# Inferring the taper of a memory hole from tunnelling currents

## Model and data

Model each layer of a three-dimensional charge-trap array as a coaxial capacitor with channel radius $r$ and gate length $L$. One uniform, charge-free dielectric of thickness $h$ represents the gate stack and carries the voltage $V$ in a radial field. Assume $h=$ 20 nm and $L=$ 30 nm in every layer.

Electrons leave the channel by Fowler–Nordheim tunnelling, with current density and cell current

$$J=AE^2e^{-B/E},\qquad I=2\pi rLJ.$$

Here $E$ is the field magnitude at the channel surface, and all layers share the positive constants $A$ and $B$.

These readings were made for the exercise:

| Reading $i$ | Layer | $r$ (nm) | $V_i$ (V) | $I_i$ (fA) |
|---|---|---|---|---|
| 1 | top | 50 | 17 | 173 |
| 2 | top | 50 | 18 | 768 |
| 3 | bottom | unknown | 17 | 438 |

Each $\ln I_i$ has an independent error of standard deviation $\sigma=$ 0.02; voltages and stated dimensions are taken as error-free. **Find $A$, $B$ and the bottom radius $r_b$**, sought between $r_{\min}=$ 25 nm and the top radius $r_t$.

## Sensitivity to radius

By Gauss's law the field at radius $\rho$ is $Er/\rho$. Integrating from $r$ to $r+h$ gives

$$E=\frac{V}{r\ln(1+u)},\qquad u=\frac hr.$$

At fixed $V$ and $h$,

$$\frac{d\ln E}{d\ln r}=-1+\frac{u}{(1+u)\ln(1+u)}\equiv-g.$$

Since $g=1-\int_0^1(1+u)^{-t}\,dt$, it lies between 0 and 1 and grows with $u$. The chain rule gives

$$S\equiv\frac{d\ln J}{d\ln r}=-g\left(2+\frac BE\right),\qquad \frac{d\ln I}{d\ln r}=1+S.$$

As $S<0$, a narrower uncharged layer injects charge per area faster at equal voltage. If wear is taken proportional to that charge, it also wears faster.

## Inversion

The top-layer fields are $E_1=$ 1.010 V/nm and $E_2=$ 1.070 V/nm. The ratio $I_2/I_1$ eliminates $A$:

$$B=\frac1D\ln\frac{I_2V_1^2}{I_1V_2^2},\qquad D=\frac1{E_1}-\frac1{E_2}.$$

Thus $B=$ 25.0 V/nm, and $A=I_1e^{B/E_1}/(2\pi r_tLE_1^2)=$ 1.0 × 10⁻⁶ A/V².

With $E_3$ the field at radius $r_b$ and voltage $V_1$, the third reading requires

$$\ln\frac{I_3}{I_1}=\ln\frac{r_b}{r_t}+2\ln\frac{E_3}{E_1}+B\left(\frac1{E_1}-\frac1{E_3}\right).$$

Both $g$ and $E$ grow as $r$ shrinks, so throughout the search interval $|S|\ge g(r_t)[2+B/E(r_{\min})]=$ 3.57. This exceeds 1, so $I$ falls monotonically with $r$ and the root is unique: $r_b=$ 38.0 nm.

At $V_1$, the sensitivities are $S_t=$ −4.04 at the top and $S_b=$ −4.73 at the bottom. The bottom current density is 3.33 times the top one.

The cell current falls steadily as the hole widens, so the curve for $V_1$ meets the level $I_3=$ 438 fA only once, at $r_b=$ 38.0 nm. The curves show $I(r)$ at $V_1=$ 17 V and $V_2=$ 18 V for $h=$ 20 nm and $L=$ 30 nm, with $A$ and $B$ fixed by the two readings at $r_t=$ 50 nm.

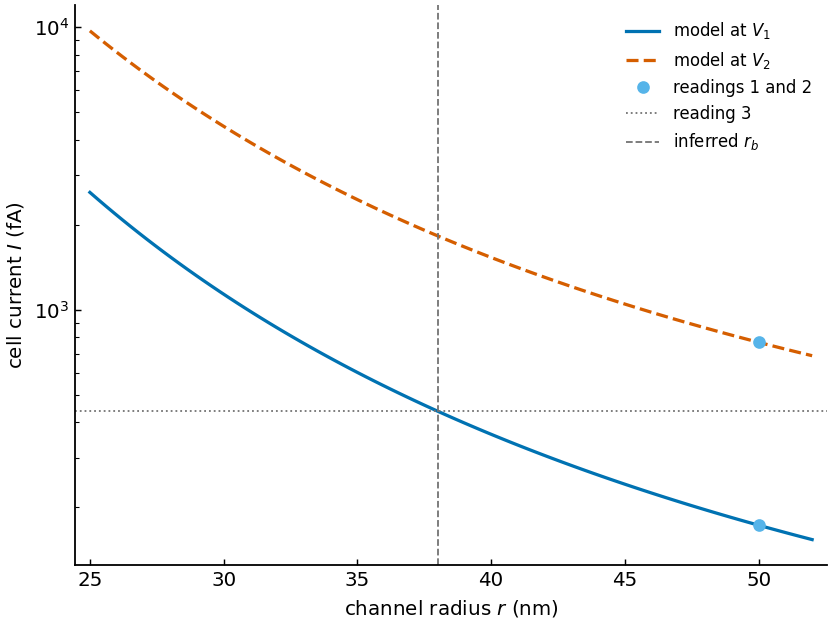

## Error propagation

Let $\delta_i$ be the error in $\ln I_i$. The formulas for $B$ and $A$ give

$$\delta B=\frac{\delta_2-\delta_1}{D},\qquad \delta\ln A=(1-k)\delta_1+k\delta_2,\qquad k=\frac{V_2}{V_2-V_1}.$$

Linearising the radius equation and substituting $\delta B$ yields

$$\delta\ln r_b=\frac{\delta_3-(1-w)\delta_1-w\delta_2}{1+S_b},\qquad w=\frac{1/E_1-1/E_3}{D},$$

with $w=$ 0.808. Independent errors add in quadrature:

| Quantity | Standard deviation | Value |
|---|---|---|
| $B$ | $\sqrt2\,\sigma/D$ | 0.51 V/nm |
| $\ln A$ | $\sigma\sqrt{(k-1)^2+k^2}$ | 0.50 |
| $r_b$ | $r_b\sigma\sqrt{1+(1-w)^2+w^2}/\lvert1+S_b\rvert$ | 0.26 nm |

The radius has a much smaller relative error than $A$: on a plot of $\ln(J/E^2)$ against $1/E$, reading 3 lies between the top readings ($0<w<1$), whereas $A$ requires extrapolation to $1/E=0$.

Finally, let the bottom dielectric depart from $h$ by a small fraction $\eta$. Because $\partial\ln E/\partial\ln h=g-1$, this acts as an error $\delta_3=(g_b-1)(2+B/E_3)\eta$, where $g_b=g(r_b)$. The inferred radius shifts by $\delta\ln r_b=K\eta$, with

$$K=\frac{(g_b-1)(2+B/E_3)}{1+S_b}.$$

Here $K=$ 5.6, so a thickness mismatch of 0.12 % biases $r_b$ by one standard deviation.